# Can I use the point-quadrupole energy for TraPPE-style CO₂ at contact?

**Question.** My rigid, linear three-site model has end charges $q$ at $\pm z$ and $-2q$ at the centre. I assume the round parameters $q=-0.35\,e$ and $z=1.2$ Å, and I define contact by the closest sites of two molecules being an assumed $d=3.0$ Å apart. Which pair has the lower electrostatic energy at contact: the T shape, or the slipped parallel pair with both axes at 60° to the line of centres? Is the quadrupole formula enough to decide?

---

**Answer.** The T shape is lower, and the quadrupole formula gives the opposite order.

Take fixed charges in vacuum, with $k=1/(4\pi\varepsilon_0)$. All numbers are the model's, and energies are Coulomb energies per mole of pairs. The vector $\mathbf R$ joins the centres, $\mathbf a$ and $\mathbf b$ are unit vectors along the axes, $x=z/R$, and $D_a=\mathbf a\cdot\nabla$ and $D_b=\mathbf b\cdot\nabla$ act on $\mathbf R$. The geometries are:

- **Parallel axes:** $\mathbf a=\mathbf b$ at angle $\theta$ to $\mathbf R$; collinear at 0°, side by side at 90°, slipped in between.
- **T shape:** $\mathbf a$ along $\mathbf R$, $\mathbf b$ perpendicular to it.
- **Crossed:** $\mathbf a$, $\mathbf b$ and $\mathbf R$ mutually perpendicular.

## A wrong attempt

**Step 1.** Define the moments as $\sum_i q_i z_i^{\,l}$, with $z_i$ the position along the axis. The net charge and the odd moments vanish. The quadrupole is $\Theta=2qz^2=-1.01\,e$ Å², and the hexadecapole is $\Phi=2qz^4$.

**Step 2.** Two point quadrupoles have the energy

$$U_0=\frac{k\Theta^2}{4}D_a^2D_b^2\frac1R=c_0\frac{k\Theta^2}{R^5},$$

with $c_0=-3$ for the T shape and $c_0=-111/64$ at 60°. Contact occurs at $R=d+z=4.20$ Å and $R=z/2+\sqrt{d^2-3z^2/4}=3.41$ Å, respectively.

**Step 3.** "Corrections are of relative order $x^2$, here 0.082 and 0.12, so the contact energy is $U_0$."

**Step 4.** This gives $-3.24$ kJ/mol for the T shape and $-5.28$ kJ/mol at 60°. The slipped pair wins by 2.04 kJ/mol. **This conclusion is wrong.**

## The symptom

With weights $(w_{-1},w_0,w_1)=(1,-2,1)$, the model's energy is the nine-term sum

$$U=kq^2\sum_{i,j=-1}^{1}\frac{w_iw_j}{|\mathbf R+z(j\mathbf b-i\mathbf a)|}.\tag{1}$$

If Step 3 held, $U/U_0$ would stay near 1 down to contact. At 60° and at 8, 4, 2 and 1 times the contact distance, it is 0.989, 0.957, 0.834 and 0.444.

A wrong unit or quadrupole convention would give a constant ratio. Here the deficit $1-U/U_0$ grows about fourfold between the first two distances, which identifies a missing term of relative order $R^{-2}$.

## The faulty line

Step 3 is at fault. "Of order $x^2$" describes the limit $x\to0$ and leaves the coefficient unspecified. At 60° that coefficient, derived below, is $-5.59$, so the first correction at contact is $-69$% of the leading term.

## The mended derivation

The displacements in (1) have lengths up to $2z$, so the Legendre expansion of every term converges for $R>2z$. At the 60° contact, $2z/R$ is already 0.70.

The weighted sum over one molecule is a second difference. By Taylor's theorem it acts as

$$z^2D_a^2+\frac{z^4}{12}D_a^4+\dots$$

Multiplying the series for the two molecules and using $q^2z^4=\Theta^2/4$ gives

$$U=\frac{k\Theta^2}{R^5}\left[c_0+c_2x^2+O(x^4)\right],$$

$$c_0=\frac{R^5}{4}D_a^2D_b^2\frac1R,\qquad c_2=\frac{R^7}{48}\left(D_a^4D_b^2+D_a^2D_b^4\right)\frac1R.$$

Since $\Theta^2z^2=\Theta\Phi$, the second term is the quadrupole–hexadecapole energy.

For parallel axes and even $l$, $D_a^l(1/R)=l!\,P_l(\cos\theta)/R^{l+1}$, with $P_l$ the Legendre polynomial. Hence

$$c_0=6P_4(\cos\theta),\qquad c_2=30P_6(\cos\theta).$$

For the T shape, the operators become derivatives of $[(R+s)^2+t^2]^{-1/2}$ with respect to $s$ and $t$ at $s=t=0$. For the crossed pair, the function is $(R^2+s^2+t^2)^{-1/2}$.

Keeping $c_2$ gives $-1.63$ kJ/mol at the 60° contact, still 30% too small in magnitude. To remove the truncation error, evaluate (1) itself. Collecting equal distances gives

$$U_{\text{parallel axes}}=kq^2\sum_{m=-2}^{2}\frac{W_m}{\sqrt{R^2+2mRz\cos\theta+m^2z^2}},\qquad W=(1,-4,6,-4,1),$$

$$U_{\text T}=2kq^2\sum_{i=-1}^{1}w_i\left[\frac1{\sqrt{(R+iz)^2+z^2}}-\frac1{R+iz}\right]\qquad(R>z),$$

$$U_{\text{crossed}}=4kq^2\left[\frac1R-\frac2{\sqrt{R^2+z^2}}+\frac1{\sqrt{R^2+2z^2}}\right].$$

## The size of the error

The remaining contact distances are $d+2z$ (collinear), $d$ (side by side and crossed) and $\sqrt2\,z+\sqrt{d^2-2z^2}$ (45°).

| Geometry | $c_0$ | $c_2$ | $R$ (Å) | $U_0$ (kJ/mol) | $U$ (kJ/mol) | $U_0/U-1$ (%) |
|---|---|---|---|---|---|---|
| Collinear | $6$ | $30$ | 5.40 | $1.84$ | $2.42$ | $-24$ |
| Side by side | $9/4$ | $-9.38$ | 3 | $13.07$ | $7.60$ | $72$ |
| Crossed | $3/4$ | $-1.88$ | 3 | $4.36$ | $3.05$ | $43$ |
| T shape | $-3$ | $-1.88$ | 4.20 | $-3.24$ | $-3.38$ | $-4$ |
| Slipped, 45° | $-39/16$ | $-4.45$ | 4.17 | $-2.73$ | $-2.84$ | $-4$ |
| Slipped, 60° | $-111/64$ | $9.70$ | 3.41 | $-5.28$ | $-2.34$ | $125$ |

The relative errors have both signs, so no rescaling of $\Theta$ removes them all. The point limit more than doubles the attraction at 60° and underestimates it for the T shape.

The comparison of Step 4 is repeated in the plot for a range of closest-site distances $d$, with both $U_0$ and the full sum (1), at fixed $q=-0.35\,e$ and $z=1.2$ Å. For $d>\sqrt7\,z=3.17$ Å the closest sites of the 60° pair are two end charges, so its contact distance there is $R=z+\sqrt{d^2-3z^2}$. The full sum puts the T shape lower over the whole range shown, whereas the point-quadrupole curves have the opposite order at the assumed $d=3.0$ Å and cross into the right order only at a considerably larger $d$.

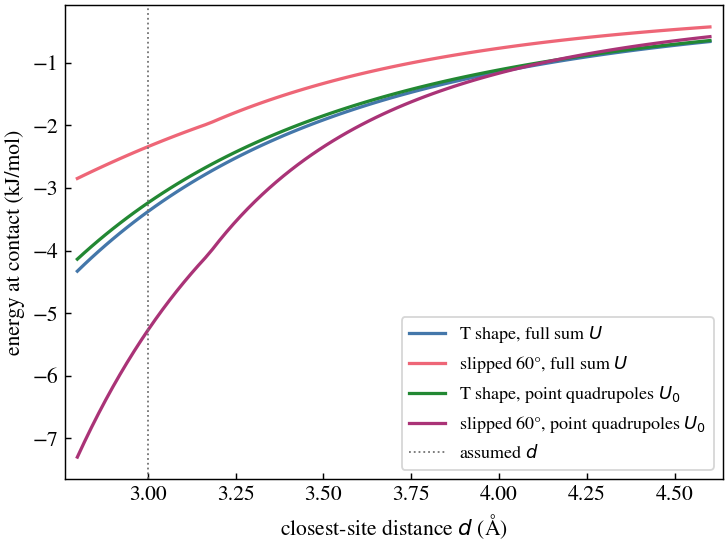

**At contact, the T shape lies 1.04 kJ/mol below the 60° slipped pair.** The wrong attempt reverses the sign of this difference and misses it by 3.07 kJ/mol.